# Oxygen in silicon: from two lines to a third, and to a heavier isotope

An oxygen atom sitting between two silicon neighbours in a crystal can move in the plane perpendicular to the line joining them. Two far-infrared lines of this motion are taken as successive steps up from the ground state, $l=0\to1\to2$, where $l$ is the size of the angular momentum about the axis in units of $\hbar$.

The model holds the neighbours fixed and solves the quantum levels of one atom of mass $M$ in $V=ar^2+br^4$, with $r$ the distance from the axis. A length $L$ chosen so that $\hbar^2/(2ML^2)=bL^4=\varepsilon$ leaves an energy unit $\varepsilon$ and a shape parameter $\alpha=aL^2/\varepsilon$.

## 1. What does the crossing in panel (a) determine?

Each curve shows the energy unit that would reproduce one line at a given shape. A single line therefore leaves a whole curve of possible potentials. Only at the crossing does one pair $(\alpha,\varepsilon)$ serve both lines. Read both coordinates there; $\varepsilon$ is about $13.4\ \text{cm}^{-1}$, and $\alpha$ is needed below.

## 2. Left of the crossing, is the model too much like a rotor or too much like an oscillator?

Look at which curve is on top. There the first line demands the larger energy unit, so the model's first step is too small compared with its second. The ratio of second to first step then exceeds the observed $37.8/29.3=1.29$.

A planar harmonic oscillator has a ratio of 1 and a rigid rotor a ratio of 3. The left side is thus too rotor-like, and the order of the curves on the right shows the opposite error.

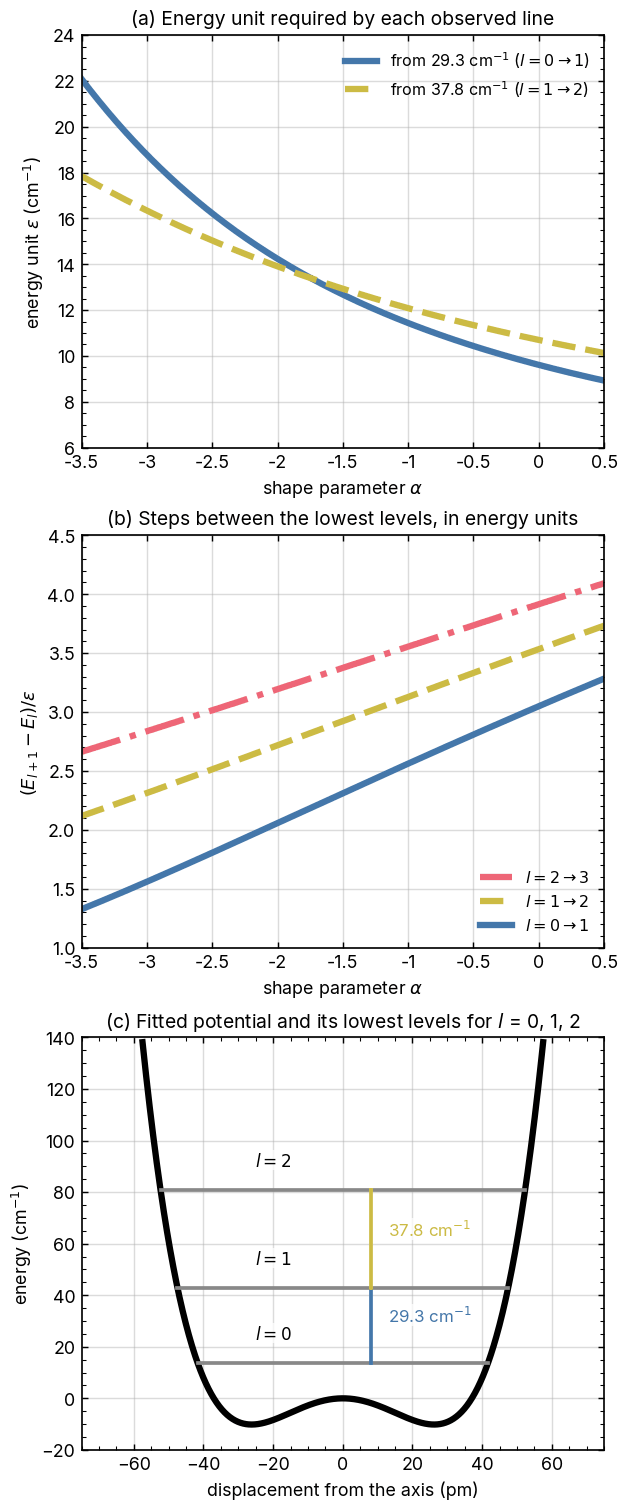

## 3. Where should the $l=2\to3$ line lie?

Carry your $\alpha$ down to panel (b) and read the dash-dotted curve. Multiplying its height by $13.4\ \text{cm}^{-1}$ gives about $44\ \text{cm}^{-1}$.

How much does a misread $\alpha$ matter? Write the prediction as $37.8\ \text{cm}^{-1}$ times the ratio of the dash-dotted to the dashed height. Both curves rise with $\alpha$, so much of the error cancels: a slip of 0.25 moves the result by only about $0.4\ \text{cm}^{-1}$.

The choice of potential matters more. Two parameters fitted to two lines don't prove the shape, and a flat-bottomed well without a hump can match both lines while putting this third one near $45.6\ \text{cm}^{-1}$. Measuring it would help to decide between the two shapes.

## 4. Where does the first line move if $^{16}\text{O}$ is replaced by $^{18}\text{O}$?

The potential in panel (c) stays as it is, so $a$ and $b$ are fixed while $M$ grows by a factor of $18/16=1.125$. The definition of $L$ gives $L\propto M^{-1/6}$, and hence

$$
\varepsilon\propto M^{-2/3},\qquad \alpha\propto M^{1/3}.
$$

Two things happen:

- **The energy unit shrinks** by a factor of $1.125^{-2/3}=0.924$. This alone would bring the line to $27.1\ \text{cm}^{-1}$.
- **The shape parameter moves.** Its magnitude grows by 4 %, which for your $\alpha$ is a shift of about 0.07 to the left. In panel (b) the solid curve has a slope of about 0.5, so the step drops by 0.035 from a height of about 2.2. That is another 1.6 %.

Together,

$$
29.3\times0.924\times0.984\approx26.6\ \text{cm}^{-1}.
$$

Compare the two ideal cases. A harmonic line scales as $M^{-1/2}$ and would move to $27.6\ \text{cm}^{-1}$; a rigid-rotor line scales as $M^{-1}$ and would move to $26.0\ \text{cm}^{-1}$. The estimate falls between them.

Panel (c) shows why the rotor value isn't reached: even the lowest level clears the central hump, so the atom isn't held at one radius. Yet the hump still matters. To a heavier atom, with its smaller energy unit, the same hump is relatively higher, and this lowers the first step further than the shrinking unit does alone.